Lecturer: At t = 0 an electron is placed in a quantum-well level of a Ag(100) film of thickness d = 2.0 nm on a metal substrate. We use a one-electron model with zero momentum parallel to the film and no scattering by phonons or other electrons. The coordinate x runs along the normal: the vacuum surface is a hard wall at x = 0, the film fills 0 < x < d, and the substrate fills x > d. Film and substrate are assumed to share one flat band bottom, which is our zero of energy, and one mass m, whose ratio to the free-electron mass is assumed to be 1. The interface is a barrier V(x) = g δ(x − d) of assumed strength g = 1.0 eV nm, and the Fermi level is assumed to lie at E_F = 5.5 eV. The work function of Ag(100) is Φ = 4.36 eV (compiled value, Patra 2017). The constants are ħ = 0.6582 eV fs, ħ²/2m = 0.03810 eV nm² and ħ/m = 0.1158 nm²/fs. Since they rest on assumed parameters, all results belong to the model film. There are four tasks.

(a) Find the energy, width and lifetime of the level that becomes sin(nπx/d), with n = 8, when the barrier is made impenetrable. Place it relative to the Fermi and vacuum levels.

(b) Derive the relation between the width and the flux into the substrate, and evaluate it.

(c) Normalise the state by the residue of the Green function.

(d) Find the contribution of this resonance to the wave in the substrate at t = 10 fs, at the depths 5, 10, 14, 20 and 50 nm below the interface.

Student: I object before we begin. The electron can escape, so the spectrum is a continuum. What do you mean by a level?

Lecturer: I mean a Gamow–Siegert state, a solution of the Schrödinger equation with no incoming wave. Take any real potential that vanishes beyond some point, let R lie beyond that point, and write U = (2m/ħ²)V. With primes for derivatives in x, the state obeys

u″ + (k² − U)u = 0,   u(0) = 0,   u′(R) = ik u(R).   (1)

For x > R this gives u = u(R) exp[ik(x − R)]. The time factor is exp(−iℰt/ħ), with ℰ = ħ²k²/2m. Two boundary conditions on a second-order equation select discrete values of k, which we allow to be complex. Our convention is k = K − iκ with K > 0, and ℰ = E_r − iΓ/2. Squaring k gives

E_r = ħ²(K² − κ²)/2m,   Γ = 2ħ²Kκ/m = 2ħκv,   v = ħK/m.   (2)

The density then varies as exp(−Γt/ħ), so Γ is the width and τ = ħ/Γ is the lifetime.

Student: A Hermitian Hamiltonian has real eigenvalues. Where can an imaginary part come from?

Lecturer: The proof of reality integrates by parts and needs the boundary term to vanish. With the outgoing condition it does not vanish, and in part (b) that term will turn out to be the width. First we need k.

For part (a), the solution in the film is u = A sin kx. Integrating (1) across the barrier shows that u is continuous there and that u′ jumps by λu(d), where

λ = (2m/ħ²)g = 26.25 nm⁻¹.

Put R just beyond d. The outgoing condition becomes k cos kd + λ sin kd = ik sin kd, or k exp(−ikd) = −λ sin kd. Multiply by exp(ikd) and write the sine as exponentials:

exp(2ikd) = 1 − 2ik/λ.   (3)

With z = kd and b = λd = 52.49, the logarithm of (3) is

z = nπ − (i/2) Log(1 − 2iz/b),   (4)

where Log is the principal branch and n is an integer. As b → ∞ the logarithm vanishes and z → nπ, so this n is the label in the problem.

Student: The unknown is on both sides of (4). Why should substituting it back converge?

Lecturer: The derivative of the right side with respect to z is −1/(b − 2iz). Its modulus at our root is 0.014, and a small error is multiplied by that factor at each step. Starting from z = nπ = 25.1327, we get

first step: z = 24.7509 − 0.1627 i,
second step: z = 24.7532 − 0.1574 i,
converged: z = 24.7532 − 0.1575 i.

Division by d gives K = 12.377 nm⁻¹ and κ = 0.07874 nm⁻¹. From (2),

E_r = 5.836 eV,   v = 1.433 nm/fs,   Γ = 0.1485 eV,   τ = 4.43 fs.

The level lies 0.336 eV above the Fermi level. The vacuum level is at E_F + Φ = 9.86 eV, which is 4.02 eV above the resonance. No wave of energy E_r propagates in the vacuum, and the open channel is the substrate.

Student: I can get a width with less work. The electron hits the interface v/2d times per unit time and escapes with probability T at each hit. So Γ should be (ħv/2d)T.

Lecturer: Let us compare. For a wave of wave number q incident on the barrier, with reflection amplitude r, continuity makes the transmitted amplitude 1 + r. The jump condition reads iq(1 + r) − iq(1 − r) = λ(1 + r), so r(q) = λ/(2iq − λ). At q = K the transmission probability is

T = 1 − |r|² = K²/(K² + λ²/4) = 0.471.

With ħv/2d = 0.2358 eV, your formula gives 0.111 eV, which is smaller than Γ.

Student: Then which step of mine fails?

Lecturer: The step from a loss per hit to a rate. Equation (3) says exp(2ikd) = −1/r(k). Its squared modulus is exp(4κd) = 1/|r(k)|², and with Γ = 2ħκv this gives

Γ = −(ħv/2d) ln |r(k)|².

The survival probabilities of successive round trips multiply, so the rate contains a logarithm. Evaluating r at the real wave number K in place of k gives −(ħv/2d) ln(1 − T) = 0.150 eV. Your formula is the first term of the series −ln(1 − T) = T + T²/2 + ….

Student: That argument needs a flat well with one barrier. What replaces it for a general potential?

Lecturer: That is part (b). Multiply the differential equation in (1) by u*, and subtract the complex conjugate of the result. Because U is real it cancels, leaving

(u*u′ − u u*′)′ = (k*² − k²)|u|² = (2imΓ/ħ²)|u|².

The last step uses k*² − k² = 4iKκ and (2). Now integrate from 0 to R. The bracket vanishes at x = 0. At x = R the outgoing condition makes it i(k + k*)|u(R)|² = 2iK|u(R)|². Therefore

Γ = (ħ²K/m) |u(R)|² / ∫₀ᴿ |u|² dx,   K = Re k.   (5)

The probability current at R is (ħ/m) Im(u*u′) = v|u(R)|². So (5) says that the decay rate Γ/ħ is the outgoing current divided by the probability inside. This is the boundary term that you asked about.

For the film, |sin kx|² = (cosh 2κx − cos 2Kx)/2. With R just beyond d,

|u(d)|²/|A|² = (cosh 2κd − cos 2Kd)/2 = 0.1623,

∫₀ᵈ |u|² dx/|A|² = [sinh(2κd)/κ − sin(2Kd)/K]/4 = 1.031 nm.

The prefactor is ħ²K/m = ħv = 0.9431 eV nm. Hence

Γ = 0.9431 eV nm × 0.1623 / (1.031 nm) = 0.1485 eV,

in agreement with part (a).

Student: That looks circular. You put κ into the right side and got the width back.

Lecturer: It is an identity obeyed by each solution of (1), so it checks the root, and it also fixes a sign. The value u(R) cannot be zero, because then u′(R) would be zero too and u would vanish everywhere. The right side of (5) is therefore positive for K > 0. So Γ > 0, and by (2) κ > 0. The state decays in time, and outside the potential its modulus grows as exp[κ(x − R)].

Student: Then the integral of |u|² over all x diverges, and A cancels from (5). You have no way to normalise this state.

Lecturer: Part (c) supplies one. Define the Green function G(x, x₁; E) as the kernel of (E − H)⁻¹, where H is the Hamiltonian and E = ħ²q²/2m with Im q > 0. We will choose the scale of u so that the residue of G at E = ℰ is u(x)u(x₁).

Take two solutions at wave number q. The regular one, φ, has φ(0) = 0 and φ′(0) = 1. The outgoing one, f, equals exp[iq(x − R)] for x ≥ R. Their Wronskian is independent of x, and evaluating it at R gives

W(q) = φf′ − φ′f = iqφ(R) − φ′(R).

For x ≤ x₁ the Green function is

G(x, x₁; E) = (2m/ħ²) φ(x) f(x₁)/W(q),   (6)

and for x > x₁ the two points are exchanged. This function meets both boundary conditions, and its slope jumps by 2m/ħ² at x = x₁, as (E − H)G = δ(x − x₁) requires. Since φ and f are analytic in q, formula (6) continues G to Im q < 0. The condition W = 0 is the outgoing condition in (1), so G has a pole at q = k. There the two solutions are proportional, with f = φ/φ(R).

Student: For the residue you need dW/dq, and for a general potential you don't know φ.

Lecturer: The differential equation gives it. Let η = ∂φ/∂q. Differentiating the equation for φ with respect to q gives η″ + (q² − U)η = −2qφ. Combining the two equations,

(ηφ′ − φη′)′ = 2qφ².

Integrate from 0 to R, using φ(0) = η(0) = 0. Then set q = k, where φ′(R) = ikφ(R):

φ(R)[ikη(R) − η′(R)] = 2k ∫₀ᴿ φ² dx.

The derivative of the Wronskian at k is iφ(R) + ikη(R) − η′(R), so

dW/dq = 2kN/φ(R),   where   N = ∫₀ᴿ φ² dx + iφ(R)²/(2k).

We take N ≠ 0, which makes the pole simple. Near it, W = (q − k) dW/dq and E − ℰ = (ħ²k/m)(q − k) to first order in q − k. Inserting these in (6), the pole term of G is φ(x)φ(x₁)/[N(E − ℰ)]. With u = φ/√N we obtain

G(x, x₁; E) = u(x)u(x₁)/(E − ℰ) + terms regular at ℰ,   (7)

∫₀ᴿ u² dx + i u(R)²/(2k) = 1.   (8)

Student: I distrust (8) twice over. It has u² where I expect |u|², and it contains R, which you chose freely.

Lecturer: The square comes from (6), which is analytic in q and contains no complex conjugate. As for R, differentiate the left side of (8) with respect to it. The integral gives u(R)². The surface term gives i·2ik u(R)²/(2k) = −u(R)². The sum is zero, so the norm is the same for each R beyond the potential.

You can also apply (8) to a potential that has a bound state, with k = iγ, γ > 0 and u real. The surface term becomes u(R)²/(2γ), which is the integral of u² from R to infinity. In that case (8) is the ordinary normalisation.

Student: And what is A for our film?

Lecturer: Insert u = A sin kx with R just beyond d:

1 = A²[d/2 − sin(2kd)/(4k) + i sin²(kd)/(2k)] = A²[d/2 + i(1 − exp(−2ikd))/(4k)].

By (3), 1 − exp(−2ikd) = −2ik/(λ − 2ik). Hence

A² = 2/[d + 1/(λ − 2ik)].   (9)

The length added to d is 1/(λ − 2ik) = (0.0202 + 0.0191 i) nm, and so

A² = (0.9899 − 0.0094 i) nm⁻¹.

As λ → ∞, (9) tends to the value 2/d of a closed box. In (8) the integral contributes 1.0044 − 0.0048 i, and the surface term contributes -0.0044 + 0.0048 i. With this A, the integral of |u|² over the film is 1.020. It exceeds 1, so the normalised u is no probability amplitude by itself. Its scale is the one that gives the residue (7).

Student: The growth is still there. At t = 10 fs your density at a depth of 50 nm is 2600 times its value at the interface, and it rises without bound beyond that. An electron that started in the film cannot do this.

Lecturer: That is part (d). Let y = x − R be the depth below the interface. Using Γ = 2ħκv, the density of the Gamow wave is

|u(R)|² exp(2κy − Γt/ħ) = |u(R)|² exp[2κ(y − vt)] = |u(R)|² exp[−Γ(t − y/v)/ħ].   (10)

The density at depth y equals the density at the interface at the earlier time t − y/v, when the film held more probability. For y > vt that earlier time is negative, before the electron was placed in the film.

Suppose we cut the wave off at y = vt. The integral of (10) from 0 to vt is |u(R)|²[1 − exp(−Γt/ħ)]/(2κ). By (5) and (2), |u(R)|²/(2κ) equals ∫₀ᴿ |u|² dx. The part outside is therefore what the film has lost, and the total is constant. At our time the film keeps the fraction exp(−Γt/ħ) = 0.105, and vt = 14.33 nm.

Student: You made that cut by hand. The Schrödinger equation has no limiting speed, so why should it produce a front?

Lecturer: We can derive the front and its shape. Let χ(x) be the normalised initial state, confined to the film. For t > 0, inversion of the Laplace transform gives

ψ(x, t) = (i/2π) ∫ dE exp(−iEt/ħ) ∫₀ᴿ G(x, x₁; E) χ(x₁) dx₁,

where E runs from left to right just above the real axis. For x = R + y with y > 0, (6) gives G(x, x₁; E) = exp(iqy) G(R, x₁; E).

Change the variable to q, with dE = (ħ²q/m) dq. The path comes down the positive imaginary axis and leaves along the positive real axis. We can swing the first leg onto the negative real axis, because the exponentials decay in the second quadrant and G has no pole there: our repulsive barrier binds no state. Then

ψ(R + y, t) = (i/2π) ∫ dq F(q) exp(iqy − iħq²t/2m),

F(q) = (ħ²q/m) ∫₀ᴿ G(R, x₁; E) χ(x₁) dx₁,

with q running over the whole real axis. By (7), F has the pole term C u(R)/(q − k), where C = ∫₀ᴿ uχ dx. This is where the normalisation (8) enters, since it fixes the product C u(R). The rest of F is regular at k. We define the contribution of our resonance as that of the pole term, which is C u(R) M(y, t) with

M(y, t) = (i/2π) ∫ dq exp(iqy − iħq²t/2m)/(q − k).   (11)

Student: I see no front in that integral.

Lecturer: Read (11) as a free wave packet on the whole y axis. At t = 0, close the path in the upper half plane for y > 0 and in the lower half plane for y < 0. The pole lies below the axis, so M(y, 0) is zero for y > 0 and exp(iky) for y < 0. This packet is square integrable, because κ > 0 makes it decay towards negative y. Convolve it with the free propagator √(m/2πiħt) exp[im(y − y₁)²/2ħt] and complete the square in y₁. The result is

M = ½ exp(iky − iℰt/ħ) erfc ζ,   (12)

ζ = exp(−iπ/4)(y − ħkt/m)/w,   w = √(2ħt/m),

where erfc is the complementary error function. So M is the Gamow wave multiplied by the switching factor ½ erfc ζ. The real part of ζ changes sign at

y_f = ħ(K − κ)t/m = vt(1 − κ/K),

and ζ changes by unit modulus when y changes by w. These are the position and the width of the front.

Student: A small factor times a growing exponential can still grow. Show me that it doesn't.

Lecturer: Expanding the square gives iky − iℰt/ħ − ζ² = imy²/2ħt, which is imaginary. Hence |M| = ½|exp(ζ²) erfc ζ|. Shifting the integration variable in the definition of erfc gives

exp(ζ²) erfc ζ = (2/√π) ∫ exp(−s² − 2ζs) ds,   with s from 0 to ∞.

Ahead of the front Re ζ ≥ 0, so the modulus of the integrand is at most exp(−s²), and |M| ≤ ½. For large |ζ| the right side tends to 1/(√π ζ), so far ahead

|M|² ≈ w²/(4π|y − ħkt/m|²).   (13)

The exponential growth has been replaced by an inverse square.

Behind the front, use erfc ζ = 2 − erfc(−ζ). Then M is the full Gamow wave minus a term whose modulus is at most ½, by the same bound. There y < y_f < vt, so by (10) the factor exp(iky − iℰt/ħ) has modulus below 1. Thus |M| ≤ 3/2 at each depth and each positive time.

Student: So I was right that there is no sharp front.

Lecturer: Yes. The amplitude 1/(q − k) in (11) contains arbitrarily large wave numbers, and the tail (13) runs ahead of y = vt. What ends at the front is the exponential growth. At t = 10 fs the front stands at y_f = 14.24 nm and has the width w = 1.52 nm. It trails vt by the fraction κ/K = 0.0064. The ratio w/(vt) is 0.106 .

Here are the densities in units of |C u(R)|², first for the uncut Gamow wave, exp[2κ(y − vt)], and then from (12):

y = 5 nm: uncut 0.230, |M|² = 0.197
y = 10 nm: uncut 0.506, |M|² = 0.632
y = 14 nm: uncut 0.950, |M|² = 0.314
y = 20 nm: uncut 2.44, |M|² = 0.00568
y = 50 nm: uncut 275, |M|² = 1.45 × 10⁻⁴

The first three depths lie behind the front, where the Gamow wave interferes with the bounded second term. The last two lie ahead of it, where the uncut density keeps rising while |M|² falls. At the greatest depth, (13) gives 1.45 × 10⁻⁴, within one per cent of the value from (12).

The depth $y$ runs across the front in the figure, which shows both densities on a logarithmic scale at the fixed time t = 10 fs. Behind the front at $y_f$ = 14.24 nm, $|M|^2$ oscillates about the uncut Gamow density. Ahead of it, $|M|^2$ stays below the bound 1/4 and falls steadily, while the uncut density goes on growing exponentially.

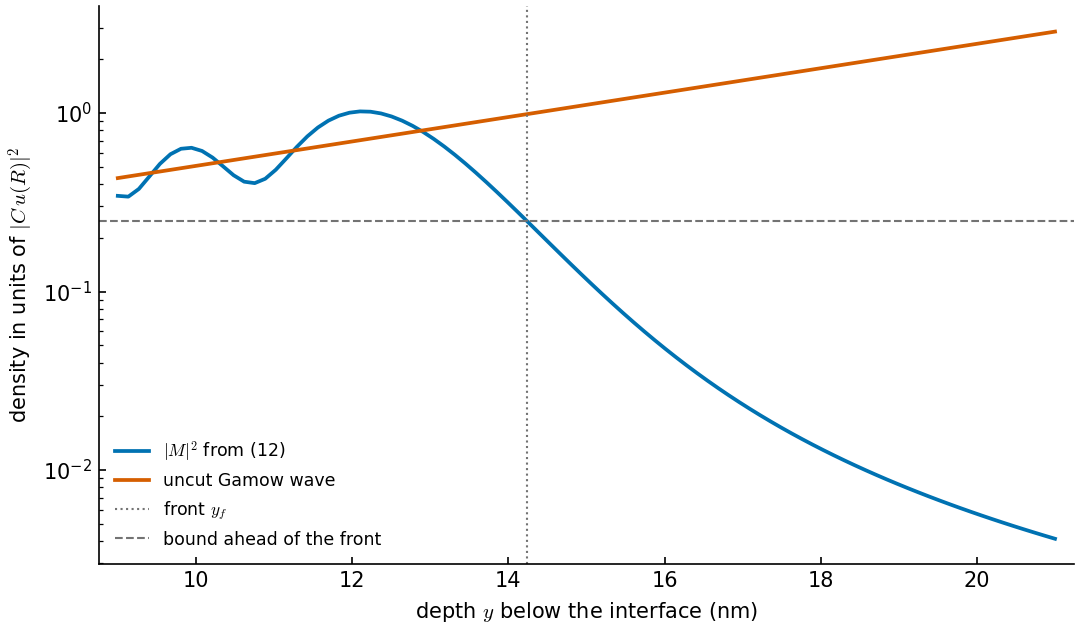

